\section*{Flow-tube conversion with mole expansion}

A hydride or metal alkyl that decomposes in a heated tube can release more than one mole of gas for each mole consumed. At fixed temperature and pressure the extra gas takes up extra volume, so the stream speeds up along the tube and the remaining precursor has less time to react. We derive the law that links the rate constant, the tube volume, the inlet flow and the conversion under these conditions. We then use it to size a tube and to extract a rate constant from an outlet reading, and we apply it to a model of stibine in hydrogen.

\subsection*{Premises and conventions}

A precursor A, mixed with a carrier gas, enters a tube of length $L$, constant cross-section $S$ and volume $V=SL$. Position is measured by the volume $v$ between the inlet and the section considered, so that $0\le v\le V$. The premises are the following.

\begin{enumerate}
\item The flow is steady: at each position the molar flow of every gas species is constant in time.
\item The temperature $T$ and pressure $P$ are uniform throughout $V$. The gas enters at this temperature and pressure, and no reaction takes place outside $V$.
\item The gas is an ideal mixture.
\item The flow is plug flow. Composition and velocity are uniform over each cross-section, and all species move along the axis at that common velocity, without axial diffusion or mixing.
\item A is consumed in one irreversible overall reaction of fixed stoichiometry. Any condensed product leaves the gas and takes up no volume.
\item The reaction is first order. The amount of A consumed per unit volume and time is $kc$, where $c$ is the molar concentration of A and the rate constant $k>0$ is the same at every position.
\end{enumerate}

The last premise covers a gas-phase reaction of rate $k_g c$, a wall reaction that consumes $k_w c$ per unit area and time, or both together, provided $k_g$ and $k_w$ are constant. In a round tube of diameter $d$ the wall area per unit volume is $4/d$, and by premise 4 the concentration at the wall equals $c$. The two rates therefore add up to $kc$ with
\begin{equation}
k=k_g+\frac{4k_w}{d}.
\end{equation}

We write $F$ for the total molar flow of gas, $F_A$ for the molar flow of A, $Q$ for the volumetric flow and $y=F_A/F$ for the mole fraction of A. A subscript 0 marks an inlet value, and $0<y_0<1$. The local conversion $x$ is the fraction of the entering precursor that has been consumed upstream of $v$, and $X$ is its value at the outlet:
\begin{equation}
x(v)=1-\frac{F_A(v)}{F_{A0}},\qquad X=x(V).
\label{eq:conv}
\end{equation}
Conversion is thus defined through molar flows. Its relation to concentration has to be derived.

The space time $\tau_0$ is the tube volume divided by the inlet volumetric flow, taken at reactor temperature and pressure. Suppose the feed is specified as a standard flow $Q_s$, referred to a temperature $T_s$ and a pressure $P_s$. The ideal-gas law, with gas constant $R$, gives $F_0=P_sQ_s/(RT_s)$ and $Q_0=F_0RT/P$. Hence
\begin{equation}
\tau_0=\frac{V}{Q_0},\qquad Q_0=Q_s\,\frac{T}{T_s}\,\frac{P_s}{P}.
\label{eq:tau}
\end{equation}

\subsection*{Step 1: count the moles of gas}

Write the reaction for one mole of precursor:
\begin{equation}
\mathrm{A(g)}\longrightarrow\sum_j \nu_j\,\mathrm{B}_j\mathrm{(g)}+\text{condensed products}.
\end{equation}
The sum runs over all gas species other than A, with $\nu_j\ge 0$. An inert carrier has $\nu_j=0$. A carrier that is also a product, such as hydrogen in the decomposition of a hydride, has both an inlet flow and a positive $\nu_j$. The net gain of gas per mole of A consumed is
\begin{equation}
\delta=\sum_j\nu_j-1 .
\end{equation}

Upstream of a section with conversion $x$, precursor is consumed at the molar rate $F_{A0}x$. By premises 1 and 5 the flows through that section are
\begin{equation}
F_A=F_{A0}(1-x),\qquad F_j=F_{j0}+\nu_jF_{A0}x .
\label{eq:species}
\end{equation}
Adding them gives $F=F_0+\delta F_{A0}x$. With $F_{A0}=y_0F_0$ this becomes
\begin{equation}
F=F_0(1+\varepsilon x),\qquad \varepsilon=y_0\,\delta .
\label{eq:eps}
\end{equation}

The expansion factor $\varepsilon$ is the product of a property of the reaction, $\delta$, and a property of the feed, $y_0$. Dilution reduces its magnitude in proportion to $y_0$. It is positive when the reaction makes gas and negative when the reaction removes gas. Since $\delta\ge-1$ and $y_0<1$, we have $\varepsilon>-1$, so the factor $1+\varepsilon x$ is positive for all $x$ from 0 to 1.

\subsection*{Step 2: find the local flow and concentration}

By premises 2 and 3, $Q=FRT/P$ with the same factor $RT/P$ at every position. The volumetric flow therefore follows the molar flow:
\begin{equation}
Q=Q_0(1+\varepsilon x).
\label{eq:Q}
\end{equation}
Setting $x=1$ shows that $\varepsilon$ is the fractional increase in volume at full conversion.

In plug flow the precursor is carried by the bulk motion of the gas, so $F_A=Qc$. Dividing $F_A$ from Eq.~\eqref{eq:species} by $Q$ from Eq.~\eqref{eq:Q}, and using $c_0=F_{A0}/Q_0$, gives
\begin{equation}
\frac{c}{c_0}=\frac{y}{y_0}=\frac{1-x}{1+\varepsilon x}.
\label{eq:c}
\end{equation}
The first equality holds because $c=yP/(RT)$ at uniform $T$ and $P$. The numerator on the right describes the consumption of precursor. The denominator describes the spreading of what remains over a changed volume of gas.

\subsection*{Step 3: balance the precursor over a slice}

Consider the slice between $v$ and $v+\Delta v$. In steady flow nothing accumulates in it, so the inflow of A equals the outflow plus the consumption:
\begin{equation}
F_A(v)=F_A(v+\Delta v)+\int_v^{v+\Delta v}kc\,dv' .
\end{equation}
Dividing by $\Delta v$ and letting the slice become thin gives
\begin{equation}
\frac{dF_A}{dv}=-kc .
\label{eq:balance}
\end{equation}

By Eq.~\eqref{eq:conv} the left side is $-F_{A0}\,dx/dv$. Insert Eq.~\eqref{eq:c} on the right and use $F_{A0}=c_0Q_0$. The inlet concentration cancels, leaving
\begin{equation}
\frac{dx}{dv}=\frac{k}{Q_0}\,\frac{1-x}{1+\varepsilon x},\qquad x(0)=0 .
\label{eq:ode}
\end{equation}

The same balance can be written for the concentration. The product rule gives $dF_A/dv=Q\,dc/dv+c\,dQ/dv$, and Eqs.~\eqref{eq:Q}, \eqref{eq:c} and \eqref{eq:ode} give $dQ/dv=\varepsilon kc/c_0$. Equation~\eqref{eq:balance} then becomes
\begin{equation}
Q\,\frac{dc}{dv}=-kc\left(1+\varepsilon\,\frac{c}{c_0}\right).
\label{eq:dc}
\end{equation}
The second term in the bracket is the dilution by newly formed gas. At the inlet, where $c=c_0$, the concentration falls $1+\varepsilon$ times as fast as consumption alone would make it fall.

\subsection*{Step 4: integrate along the tube}

On any stretch from the inlet over which $x<1$, the variables in Eq.~\eqref{eq:ode} can be separated. Because $k$, $Q_0$ and $\varepsilon$ are constant,
\begin{equation}
\frac{kv}{Q_0}=\int_0^{x}\frac{1+\varepsilon x'}{1-x'}\,dx' .
\label{eq:sep}
\end{equation}
To do the integral, write the numerator as $(1+\varepsilon)-\varepsilon(1-x')$. The integrand splits into two elementary terms:
\begin{equation}
\frac{1+\varepsilon x'}{1-x'}=\frac{1+\varepsilon}{1-x'}-\varepsilon .
\end{equation}
The first integrates to $-(1+\varepsilon)\ln(1-x')$ and the second to $-\varepsilon x'$. Both vanish at the lower limit, so
\begin{equation}
\frac{kv}{Q_0}=(1+\varepsilon)\ln\frac{1}{1-x}-\varepsilon x .
\label{eq:profile}
\end{equation}

Since $1+\varepsilon>0$, the right side grows without bound as $x$ approaches 1. The conversion therefore stays below 1 in any finite volume, and the separation of variables holds over the whole tube. Setting $v=V$ and $x=X$ gives the conversion law
\begin{equation}
\boxed{\,k\tau_0=(1+\varepsilon)\ln\frac{1}{1-X}-\varepsilon X\,}
\label{eq:law}
\end{equation}
It holds under premises 1 to 6, for $\varepsilon>-1$ and $0\le X<1$, with $\tau_0$ defined by Eq.~\eqref{eq:tau}.

The right side of Eq.~\eqref{eq:law} is zero at $X=0$, and its derivative $(1+\varepsilon X)/(1-X)$ is positive. It thus rises steadily from zero to infinity, and each value of $k\tau_0$ corresponds to a single conversion. For $\varepsilon=0$ the law reduces to $k\tau_0=\ln[1/(1-X)]$, whose solution we call the constant-volume conversion:
\begin{equation}
X_c=1-\exp(-k\tau_0).
\label{eq:Xc}
\end{equation}

\subsection*{Step 5: separate space time from transit time}

The transit time $t_r$ is the time the gas spends in the tube. The gas crosses a slice $dv$ in the time $dt=dv/Q$. Equation~\eqref{eq:ode} gives $dv=Q_0(1+\varepsilon x)\,dx/[k(1-x)]$, and on division by Eq.~\eqref{eq:Q} the factor $1+\varepsilon x$ cancels. Hence
\begin{equation}
kt_r=\int_0^X\frac{dx}{1-x}=\Lambda,\qquad \Lambda\equiv\ln\frac{1}{1-X}.
\label{eq:transit}
\end{equation}

In terms of the transit time, the decay is a simple exponential for any $\varepsilon$. To see why, follow a parcel of gas of volume $V_p$ that contains $N_A=cV_p$ moles of precursor. By premise 4 it exchanges no molecules with its neighbours. It loses precursor at the rate $kcV_p=kN_A$, whatever its volume, so its conversion after a time $t$ is $1-\exp(-kt)$.

This picture yields a second derivation of the law. In the time $dt$ the parcel advances through the tube volume $Q\,dt$, and in the time $t_r$ it covers the whole tube. With Eq.~\eqref{eq:Q},
\begin{equation}
\begin{aligned}
V&=Q_0\int_0^{t_r}\left[1+\varepsilon\left(1-e^{-kt}\right)\right]dt\\
&=Q_0\left[(1+\varepsilon)t_r-\frac{\varepsilon}{k}\left(1-e^{-kt_r}\right)\right].
\end{aligned}
\end{equation}
Multiplying by $k/Q_0$ and substituting $kt_r=\Lambda$ and $1-e^{-kt_r}=X$ returns Eq.~\eqref{eq:law}. The whole effect of expansion on conversion is therefore a change in the transit time. For $\varepsilon>0$ the flow inside the tube lies between $Q_0$ and $Q_0(1+\varepsilon X)$, so
\begin{equation}
\frac{\tau_0}{1+\varepsilon X}<t_r<\tau_0 .
\label{eq:tbounds}
\end{equation}

\subsection*{Sizing a tube for a target conversion}

Rearranging Eq.~\eqref{eq:law} isolates the contribution of expansion:
\begin{equation}
k\tau_0=\Lambda+\varepsilon(\Lambda-X),\qquad
\Lambda-X=\int_0^X\frac{x\,dx}{1-x}>0 ,
\label{eq:split}
\end{equation}
where $0<X<1$. For a given flow, cross-section and rate constant, the length needed to reach $X$ is $L=Q_0\tau_0/S$, with $\tau_0$ taken from the law. A constant-volume design would call for $L_c=Q_0\Lambda/(kS)$. The fractional difference is
\begin{equation}
\frac{L}{L_c}-1=\varepsilon\left(1-\frac{X}{\Lambda}\right).
\label{eq:length}
\end{equation}

The ratio $X/\Lambda$ lies between 0 and 1. It tends to 1 at low conversion and to 0 as conversion becomes complete. For $\varepsilon>0$ the extra length therefore lies between zero and the fraction $\varepsilon$ of $L_c$. This gives a dilution rule: to keep the difference in Eq.~\eqref{eq:length} within a tolerance $\eta$ at every conversion, it is sufficient that $y_0|\delta|\le\eta$.

The unconverted precursor obeys no such bound. At a given $k\tau_0$, the fraction leaving the tube is $1-X=e^{-\Lambda}$, whereas Eq.~\eqref{eq:Xc} predicts $e^{-k\tau_0}$. By Eq.~\eqref{eq:split} their ratio is
\begin{equation}
\frac{1-X}{1-X_c}=\exp\left[\varepsilon(\Lambda-X)\right].
\label{eq:slip}
\end{equation}
For $\varepsilon>0$ this ratio exceeds 1 and grows without bound as $X$ approaches 1. A small expansion factor thus limits the relative error in the length, but it does not by itself limit the relative error in the amount of precursor that passes through.

\subsection*{Finding the conversion of a given tube}

To predict $X$ from $k\tau_0$, the law has to be inverted. For $\varepsilon>0$, Eq.~\eqref{eq:split} gives $\Lambda<k\tau_0$, and dropping the term $-\varepsilon X$ from Eq.~\eqref{eq:law} gives $k\tau_0<(1+\varepsilon)\Lambda$. Since $X$ increases with $\Lambda$, these inequalities bracket the conversion:
\begin{equation}
1-\exp\left(-\frac{k\tau_0}{1+\varepsilon}\right)<X<X_c .
\label{eq:bounds}
\end{equation}

A closed form follows for any $\varepsilon\ne0$ in the allowed range. Define
\begin{equation}
u=1-X,\qquad b=\frac{\varepsilon}{1+\varepsilon},\qquad m=\frac{k\tau_0+\varepsilon}{1+\varepsilon}.
\label{eq:defs}
\end{equation}
The law reads $k\tau_0+\varepsilon=-(1+\varepsilon)\ln u+\varepsilon u$. Dividing by $1+\varepsilon$ gives $\ln u-bu=-m$. Taking the exponential and multiplying by $-b$ gives
\begin{equation}
(-bu)\,e^{-bu}=-b\,e^{-m}.
\end{equation}
The Lambert function $W$ is defined by $W(\xi)e^{W(\xi)}=\xi$, and its principal branch $W_0$ is the real solution with $W\ge-1$. Here $b<1$ and $0<u\le1$, so $-bu>-1$ and the principal branch applies. Thus $-bu=W_0(-be^{-m})$, or
\begin{equation}
X=1+\frac{1}{b}\,W_0\!\left(-b\,e^{-m}\right).
\label{eq:lambert}
\end{equation}

The sensitivity to expansion follows by differentiating Eq.~\eqref{eq:law} with respect to $\varepsilon$ at fixed $k\tau_0$. The explicit dependence contributes $\Lambda-X$, and the dependence through $X$ contributes $(1+\varepsilon X)/(1-X)$ times $\partial X/\partial\varepsilon$. The sum is zero, so
\begin{equation}
\frac{\partial X}{\partial\varepsilon}=-\frac{(1-X)(\Lambda-X)}{1+\varepsilon X}<0 .
\end{equation}
For a reaction with $\delta>0$, raising the inlet mole fraction at fixed $k\tau_0$ therefore lowers the conversion, although the kinetics remain first order. At $\varepsilon=0$ we have $X=X_c$ and $\Lambda=k\tau_0$, and Taylor's theorem gives
\begin{equation}
X=X_c-\varepsilon\,(1-X_c)(k\tau_0-X_c)+O(\varepsilon^2).
\label{eq:first}
\end{equation}

\subsection*{Extracting a rate constant from an outlet reading}

Suppose the measured quantity is the ratio $r=y(V)/y_0$ of the precursor mole fractions at the outlet and the inlet. Equation~\eqref{eq:c} gives $r(1+\varepsilon X)=1-X$. Solving for the conversion,
\begin{equation}
X=\frac{1-r}{1+\varepsilon r},\qquad 1-X=\frac{(1+\varepsilon)r}{1+\varepsilon r}.
\label{eq:Xr}
\end{equation}
For $\varepsilon>0$ the fractional drop in mole fraction, $1-r$, is larger than the conversion, because part of the drop is dilution. Substituting Eq.~\eqref{eq:Xr} into the law gives the rate constant in terms of the reading:
\begin{equation}
k=\frac{1}{\tau_0}\left[(1+\varepsilon)\ln\frac{1+\varepsilon r}{(1+\varepsilon)r}-\frac{\varepsilon(1-r)}{1+\varepsilon r}\right].
\label{eq:kr}
\end{equation}

Compare this with two estimates that leave out expansion, taking $\varepsilon>0$. The first, $k_X=\Lambda/\tau_0$, uses the correct conversion but treats the space time as the transit time. By Eq.~\eqref{eq:transit}, $k_X/k=t_r/\tau_0$, so this estimate is too low at every conversion.

The second, $k_y=\ln(1/r)/\tau_0$, also treats $r$ as the unconverted fraction. Equation~\eqref{eq:c} gives $\ln(1/r)=\Lambda+\ln(1+\varepsilon X)$, so
\begin{equation}
\frac{k_y}{k}=\frac{\Lambda+\ln(1+\varepsilon X)}{\Lambda+\varepsilon(\Lambda-X)} .
\label{eq:ky}
\end{equation}
The added term in the numerator comes from dilution and raises the estimate. The added term in the denominator comes from the shortened transit time and lowers it. At low conversion the numerator is $(1+\varepsilon)X$ and the denominator is $X$, to first order in $X$. The ratio then tends to $1+\varepsilon$, in agreement with Eq.~\eqref{eq:dc}. As $X$ approaches 1, $\Lambda$ diverges while the other terms stay finite, and the ratio tends to $1/(1+\varepsilon)$.

The two errors cancel where numerator and denominator are equal, that is, at a zero of
\begin{equation}
D(X)=\ln(1+\varepsilon X)-\varepsilon(\Lambda-X).
\label{eq:D}
\end{equation}
This function starts from zero with slope $\varepsilon$ and tends to minus infinity as $X$ approaches 1. Its second derivative, $-\varepsilon^2/(1+\varepsilon X)^2-\varepsilon/(1-X)^2$, is negative. It therefore has a single zero $X^*$ strictly between 0 and 1. The estimate $k_y$ is too high below $X^*$ and too low above it. In a series of runs at fixed temperature and feed composition, $k_y$ thus changes with the flow rate even though $k$ is constant.

\subsection*{Illustration: ten percent stibine in hydrogen}

Take a feed of stibine in hydrogen with $y_0=0.1$. As the model reaction we assume
\begin{equation}
\mathrm{SbH_3(g)}\longrightarrow\mathrm{Sb(s)}+\tfrac32\,\mathrm{H_2(g)},
\end{equation}
with premises 1 to 6 in force and an assumed rate constant $k=0.6\ \mathrm{s^{-1}}$. The results below belong to this model and are not measured properties of stibine. The solid antimony does not count as gas, so $\delta=3/2-1=1/2$ and $\varepsilon=0.050$.

The tube has an inner diameter of 10 mm and a length of 400 mm, and it is held at 500 K and 100 kPa. The total feed is 3 cm$^3$/s, referred to 273.15 K and 101.325 kPa. The volume is $V=31.42$ cm$^3$, and Eq.~\eqref{eq:tau} gives
\begin{equation}
Q_0=5.564\ \mathrm{cm^3/s},\qquad \tau_0=5.646\ \mathrm{s},\qquad k\tau_0=3.388.
\end{equation}

Equation~\eqref{eq:defs} gives $b=0.04762$ and $m=3.274$. The conversion from Eq.~\eqref{eq:lambert} is
\begin{equation}
X=0.9621.
\end{equation}
It lies between the bounds of Eq.~\eqref{eq:bounds}, which are 0.9603 and $X_c=0.9662$. The first-order formula, Eq.~\eqref{eq:first}, gives 0.9621. The unconverted fraction is 3.79\,\%, against 3.38\,\% at constant volume. In agreement with Eq.~\eqref{eq:slip}, 12.2\,\% more stibine leaves the tube than the constant-volume formula predicts.

The gas leaves at 5.832 cm$^3$/s, measured at reactor conditions. Its transit time from Eq.~\eqref{eq:transit} is 5.454 s. As Eq.~\eqref{eq:tbounds} requires, this is shorter than the space time and longer than the 5.387 s obtained by using the outlet flow throughout.

The outlet mole fraction of stibine is 0.362\,\%, which corresponds to $r=0.03619$. From this reading Eq.~\eqref{eq:kr} recovers the assumed rate constant, 0.600 s$^{-1}$. The estimates that leave out expansion are both lower: $k_X=0.580$ s$^{-1}$ and $k_y=0.588$ s$^{-1}$.

For the same bore, feed, temperature and pressure, Eqs.~\eqref{eq:law}, \eqref{eq:length} and \eqref{eq:ky} give the following values at four target conversions.

\begin{center}
\begin{tabular}{ccccc}
\hline
$X$ & $k\tau_0$ & $L$ (mm) & $L/L_c-1$ (\%) & $k_y/k$\\
\hline
0.2 & 0.2243 & 26.5 & 0.52 & 1.039\\
0.5 & 0.7028 & 83.0 & 1.39 & 1.021\\
0.9 & 2.373 & 280 & 3.05 & 0.989\\
0.99 & 4.786 & 565 & 3.93 & 0.972\\
\hline
\end{tabular}
\end{center}

The extra length stays below its limit of 5\,\% in every row. The error in $k_y$ changes sign between the second and third rows, at the zero of Eq.~\eqref{eq:D}, $X^*=0.791$. The 400 mm tube operates above this conversion, so the shortened transit time outweighs the dilution and $k_y$ falls 2.0\,\% below the rate constant of the model.

The estimate $k_y$ starts 5\,\% too high at low conversion and crosses the true value at $X^*=0.791$, whereas $k_X$ starts at the true value and falls steadily below it. The figure shows both, divided by $k$, against the conversion at fixed $\varepsilon=0.050$, with the 400 mm tube marked at $X=0.9621$. The gap between the curves is the contribution of dilution, and it closes only slowly as $X$ approaches 1, where both ratios tend to $1/(1+\varepsilon)=0.952$.

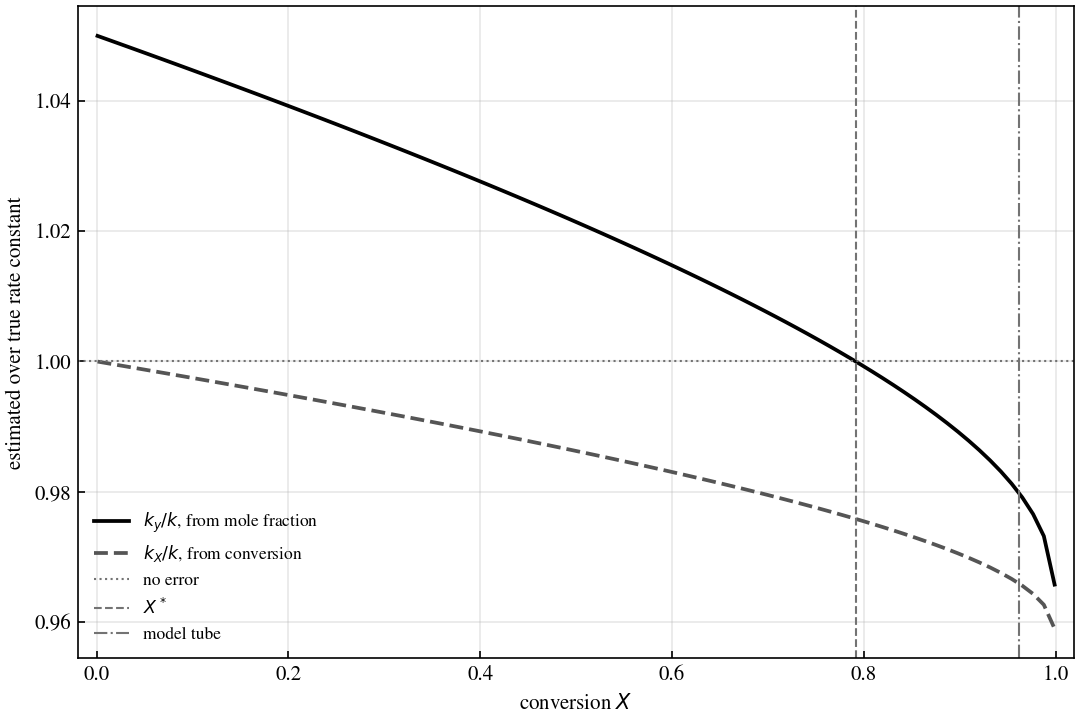

